A field that acts inside a crystal can often be divided among its sources by changing only their relative signs. Take point dipoles on a simple-cubic lattice of spacing $a$, all directed along $z$, with amplitudes that vary as $\cos(\mathbf q\cdot\mathbf R)$ over the sites $\mathbf R$. While $q_z=0$, each column along $z$ is uniformly polarised, and the wave vector merely sets the signs and sizes of the columns relative to one another. Let $C$ be the field per unit dipole that a column exerts on its own members, and let $F_1$ and $F_2$ be the fields from one parallel column at distance $a$ and $\sqrt2\,a$. With $q_x$ and $q_y$ in units of $1/a$, and all fields in units of $1/a^3$,

$$\lambda(q_x,q_y)\simeq C+2F_1(\cos q_x+\cos q_y)+4F_2\cos q_x\cos q_y .$$

The lattice sums below, evaluated by Ewald's method, contain no isolated column. Its field can nevertheless be extracted from the orange curve at Γ, X and M, where Γ stands for the limit of small $\mathbf q$ along $x$.

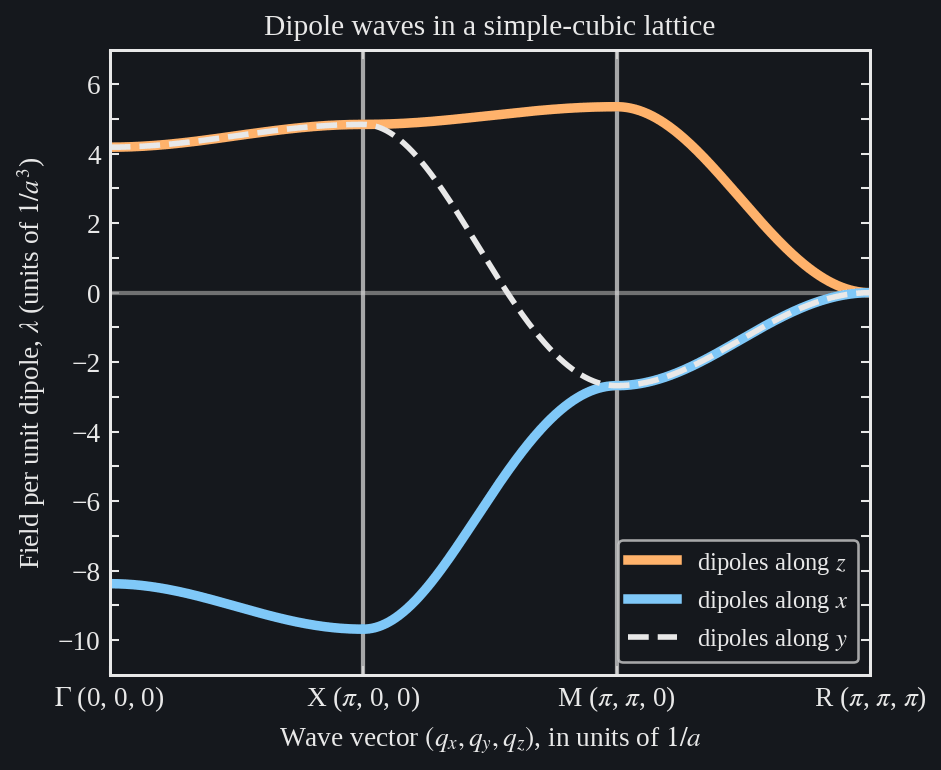

Read the three orange heights and form

$$C\simeq\tfrac14\left(\lambda_\Gamma+2\lambda_X+\lambda_M\right),\qquad F_1\simeq\tfrac18\left(\lambda_\Gamma-\lambda_M\right).$$

In the first combination both $F_1$ and $F_2$ cancel. The result can be checked against the direct sum over a single column, $4\sum_{n\ge1}n^{-3}=4\zeta(3)\approx4.81$. The second gives $F_1\approx-0.15$: a parallel neighbouring column opposes the dipoles, but with only about 3% of the strength of the column's own field. For these waves, a lattice with full cubic symmetry behaves as a set of weakly coupled chains.

The weakness has an electrostatic origin. A continuous, uniformly polarised line has no field beside it, far from its ends. Only the graininess of the column is felt outside, and its leading harmonic, of period $a$, decays essentially as $e^{-2\pi\rho/a}$ with lateral distance $\rho$.

Now follow the orange curve from M to R. Here $q_z$ grows, until successive dipoles within each column alternate. The column's own field has then become $-3\zeta(3)\approx-3.61$. Subtract this from the height at which the curve ends, and what remains is the contribution of all the other columns together: it is as large as the column's own field and opposite in sign. Alternation has doubled the period to $2a$, so the leading harmonic decays only as $e^{-\pi\rho/a}$, and the neighbours are no longer a small correction. The chains are thus weakly coupled because of the order within them, rather than because of the distance between them.